**Heterodyne Kelvin signal and its thermal-noise limit**

**Statement**

A tip oscillates above a surface as A cos(ω₁t) while a voltage V_ac cos(ω_m t) is applied to it. Let C(z) be the tip–sample capacitance at gap z, let primes denote derivatives with respect to z, and evaluate C′ and C″ at the mean gap z₀. The electrostatic force then has sidebands at ω₁ + ω_m and |ω₁ − ω_m|, each of signed amplitude

F_het = ½ C″ A V_ac (V_dc − V_cpd).  (1)

One sideband is tuned to a cantilever mode of stiffness k, quality factor Q and angular resonance frequency ω. In a bandwidth B the thermal force on this mode has the root-mean-square (rms) value

F_min = √[4 k k_B T B/(Qω)].  (2)

The magnitude of V_dc − V_cpd at which the rms signal force equals F_min is

δV_het = 2√2 F_min/(|C″| A V_ac).  (3)

If instead the force at ω_m itself is detected (amplitude modulation, AM), the corresponding value is

δV_AM = √2 F_min/(|C′| V_ac).  (4)

For the same detecting mode, bandwidth and V_ac, the ratio is

δV_het/δV_AM = 2|C′|/(|C″| A).  (5)

**Conventions and premises**

1. The bias is applied to the tip and the sample is grounded. V_cpd is the tip bias at which the field in the gap vanishes. The effective gap voltage is V = U + V_ac cos(ω_m t), with U = V_dc − V_cpd.
2. Tip and sample surface are equipotentials, V_cpd is uniform, and the field follows the voltage and the gap quasi-statically. C does not depend on V.
3. The gap is z = z₀ + A cos(ω₁t), and C′ is expanded to first order in A. Other motion of the tip is left out of C′.
4. For detection at the upper sideband, ω_m differs from ω₁ and from 2ω₁. For the lower sideband, ω_m differs from 2ω₁, ω₁, 2ω₁/3, ω₁/2 and ω₁/3.
5. The detecting mode is a linear, viscously damped oscillator in contact with a bath at temperature T. Its k refers to displacement of the tip, and k, Q and ω are its values near the surface. The thermal force has a flat spectrum.
6. B is the full width, in Hz, of a rectangular pass band centred on the detection frequency. Spectral densities are one-sided, so they are integrated over positive frequencies.
7. The readout records this mode and adds no noise. The record is divided, frequency by frequency, by the response of the mode, so that signal and noise are compared as forces.
8. The detection limit is defined by equal mean-square signal and noise forces in the pass band.

**Proof of the signal formulas**

*Step 1: force at fixed voltage.* The capacitor stores the energy ½CV². The voltage source delivers the charge CV at voltage V, so its energy changes by −CV². The potential energy of the whole is −½CV², and the force along z is minus its derivative at fixed V:

F = ½ C′(z) V².

*Step 2: expansion.* To first order in A,

C′(z) = C′ + C″ A cos(ω₁t).

The squared voltage is

V² = U² + ½V_ac² + 2U V_ac cos(ω_m t) + ½V_ac² cos(2ω_m t).

*Step 3: the force at ω_m.* The constant C′ multiplies the third term of V². This gives C′ U V_ac cos(ω_m t), so the AM amplitude is

F_AM = C′ V_ac U.  (6)

In AM detection ω_m is tuned to the detecting mode. Equation (6) is the full component at ω_m if ω_m differs from ω₁, ω₁/2 and ω₁/3.

*Step 4: the sidebands.* The oscillating part of C′ multiplies the same term:

½ · C″ A cos(ω₁t) · 2U V_ac cos(ω_m t) = ½ C″ A V_ac U [cos((ω₁ + ω_m)t) + cos((ω₁ − ω_m)t)].

The remaining terms lie at 0, 2ω_m, ω₁ and |ω₁ ± 2ω_m|, besides the AM term at ω_m. Premise 4 keeps them away from the detected sideband. This proves (1). Both F_het and F_AM change sign at V_dc = V_cpd, provided C″ and C′ are nonzero.

**Proof of the thermal force**

*Step 5: displacement noise.* Let S be the spectral density of the thermal force. An oscillator with mass k/ω² and damping coefficient k/(Qω) responds at angular frequency uω with the squared gain

|χ|² = 1/{k² [(1 − u²)² + u²/Q²]}.

Since df = ω du/(2π), the mean-square displacement is

⟨x²⟩ = [Sω/(2πk²)] J, with J = ∫₀^∞ du/[(1 − u²)² + u²/Q²].

*Step 6: the integral.* Replacing u by 1/u turns the numerator 1 into u² and leaves the denominator and the limits unchanged. Half the sum of the two forms is

J = ½ ∫₀^∞ (1 + u²) du/[(1 − u²)² + u²/Q²].

Divide numerator and denominator by u² and set s = u − 1/u. Then ds = (1 + 1/u²) du, and s runs from −∞ to ∞:

J = ½ ∫₋∞^∞ ds/(s² + 1/Q²) = πQ/2.

*Step 7: equipartition.* In thermal equilibrium ½k⟨x²⟩ = ½k_BT. Inserting J gives SωQ/(4k²) = k_BT/k, hence

S = 4 k k_B T/(Qω).

The oscillator is linear, so a driven motion adds to the thermal motion without changing S. The mean-square force in the pass band is SB, which proves (2).

**Proof of the voltage limits**

*Step 8: equal mean squares.* A sinusoidal force of amplitude F₀ has rms value |F₀|/√2. With |U| = δV_het in (1), premise 8 requires

½|C″| A V_ac δV_het/√2 = F_min,

which gives (3). The same condition applied to (6) reads |C′| V_ac δV_AM/√2 = F_min and gives (4). Division gives (5). ∎

**Corollary: synchronous detection**

Suppose that the phase of the signal is known and the component in phase with it is read out. Let ω_d be the detection frequency. A noise component in a narrow slice Δf, offset by ν from ω_d, is

a cos((ω_d + ν)t) + b sin((ω_d + ν)t),

where a and b are uncorrelated, have zero mean and satisfy ⟨a²⟩ = ⟨b²⟩ = SΔf. Its mean square is SΔf, as required. Expanding the sum of angles gives the factor of cos(ω_d t) as

a cos(νt) + b sin(νt),

whose mean square is also SΔf. Summed over uncorrelated slices, the in-phase noise has standard deviation √(SB) = F_min. The signal enters this channel with its full amplitude, so the standard deviation of the inferred contact potential is

σ_V = 2F_min/(|C″| A V_ac) = δV_het/√2.  (7)

The factor √2 between (3) and (7) therefore comes from the definition of the limit: (3) compares total powers in the band, and (7) gives the scatter of one quadrature.

**Illustration: MoS₂ flake on SiO₂**

A MoS₂ flake on SiO₂ is imaged at 300 K with B = 1 kHz. In the model the flake is grounded, its surface is an equipotential plane, and it extends beyond the region where the tip field matters. The field then ends on the flake, and the oxide beneath does not enter C.

*Capacitance model.* The tip is assumed to be a paraboloid with apex radius R = 50 nm, and each ring of it is assumed to act as a parallel-plate capacitor. At radius r the local gap is z + r²/(2R). Differentiating the capacitance of each ring and summing gives

C′(z) = −ε₀ ∫₀^∞ 2πr dr/[z + r²/(2R)]² = −2πε₀R/z,

where the substitution y = r²/(2R) reduces the integral to 2πR ∫₀^∞ dy/(z + y)². A further derivative gives C″ = 2πε₀R/z².

*Assumed parameters.* The mean gap is z₀ = 10 nm, the amplitude A = 2 nm and the modulation V_ac = 1 V. The carrier is at f₁ = 70 kHz. The detecting mode has f₂ = 440 kHz, k = 100 N/m and Q = 500. For detection at the upper sideband, the modulation frequency is f₂ − f₁ = 370 kHz.

*Results.* With ω = 2πf₂, the formulas give:

| Quantity | Value |
|---|---|
| \|C′\| | 278 pN/V² |
| C″ | 27.8 pN/(V² nm) |
| F_min | 1.09 pN |
| δV_het, from (3) | 55.7 mV |
| δV_AM, from (4) | 5.57 mV |
| σ_V, from (7) | 39.4 mV |

The ratio (5) becomes 2z₀/A = 10.0. Since A < z₀ in this model, the ratio exceeds 2, and AM has the smaller thermal limit for the same detecting mode, bandwidth and V_ac.

*Check of the expansion.* For this tip the first Fourier coefficient of C′(z₀ + A cos θ) can be found without expanding in A. Writing

cos θ/(z₀ + A cos θ) = (1/A)[1 − z₀/(z₀ + A cos θ)]

and using ∫₀^{2π} dθ/(z₀ + A cos θ) = 2π/√(z₀² − A²), one finds that C″A must be multiplied by

g = (2z₀²/A²)[1/√(1 − A²/z₀²) − 1].

Higher harmonics of the gap motion do not reach the detected sideband, because neither 2(f₂ − f₁) nor 3(f₂ − f₁) is an integer multiple of f₁. Here g exceeds 1 by 3.1 percent. Dividing (3) by g gives the model's heterodyne limit at this amplitude:

**δV_het = 54.0 mV in a bandwidth of 1 kHz.**

The first-order limit (3) is compared with the limit without expansion in A, (3) divided by g, as the amplitude varies at fixed z₀ = 10 nm and V_ac = 1 V, with the other parameters as above. Both limits fall as A grows and nearly coincide at small amplitude. As A approaches z₀ they separate, and (3) increasingly overestimates the model's limit.

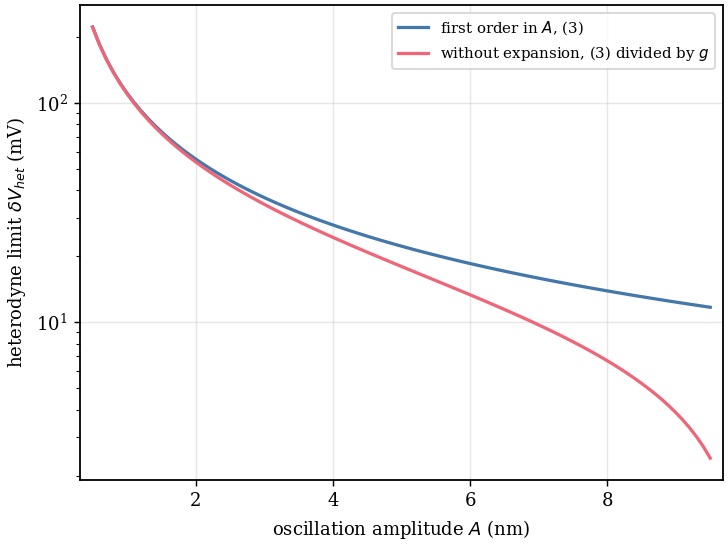

